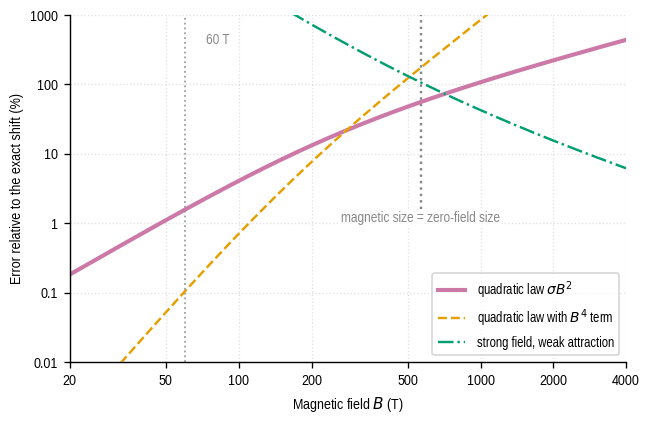

Model exciton: one electron bound to one hole by a $1/r$ attraction in a plane, 15.3 Å apart (rms) at zero field. The exact shift comes from diagonalising the relative motion. I'm following the electron as the field squeezes it towards the hole.

The dashed orange curve starts far below the pink one, then crosses it. From there on, adding the $B^4$ term makes the answer worse. What has the formula done to the electron by then?

Idea: the pink law keeps the electron's zero-field distribution. The $B^4$ term lets it contract, but at a rate fixed by the weak-field response. Extrapolated far enough, that must leave the electron no room.

Quick sum. Write the corrected shift as $\sigma B^2(1-c)$, with $c\propto B^2$. At the left edge, 20 T, orange is already off the bottom of the plot, so pink's error there is almost entirely the missing $c$. I read 0.18%:

$$c\approx 0.0018\left(\frac{B}{20\ \text{T}}\right)^2 .$$

For this state, with no angular momentum, the field enters the energy only through a term $B^2r^2/(8\mu)$, where $\mu$ is the reduced mass. The slope of the shift against $B^2$ therefore gives the mean square distance at that field. Differentiating the corrected formula:

$$\frac{\langle r^2\rangle_B}{\langle r^2\rangle_0}=1-2c .$$

This reaches zero at $c=1/2$, so $B\approx20\sqrt{278}\approx333$ T. The formula has put the electron on top of the hole! Beyond that field it demands a negative mean square distance. The orange–pink crossing comes shortly before this, when the implied contraction is already severe.

Can I check that on the plot? At $c=1$ the predicted shift itself vanishes. Its error must then be exactly 100%, whatever the exact shift is. That happens at $20\sqrt{556}\approx472$ T. Follow orange up to the 100% line and drop to the field axis: just left of the 500 tick. Good. So a number read at 20 T locates a failure more than twenty times further up in field.

The real electron keeps a finite spread, because confinement costs kinetic energy. At high field the magnetic confinement sets its size and the attraction becomes the small correction, which is the teal curve's starting point. Its error falls steadily to the right, but slowly: still about 6% at 4000 T.

Now take the lowest of the three curves at each field. This best available error peaks where pink meets teal, to the right of the line where the magnetic and zero-field sizes match. Reading the height of that peak settles how I treat the electron in between: neither limit will do, and I need the diagonalisation.

A thin layer that screens the attraction differently would move these fields. The check to repeat there is the same: differentiate the fitted shift with respect to $B^2$ and see whether the electron still has a positive $\langle r^2\rangle$.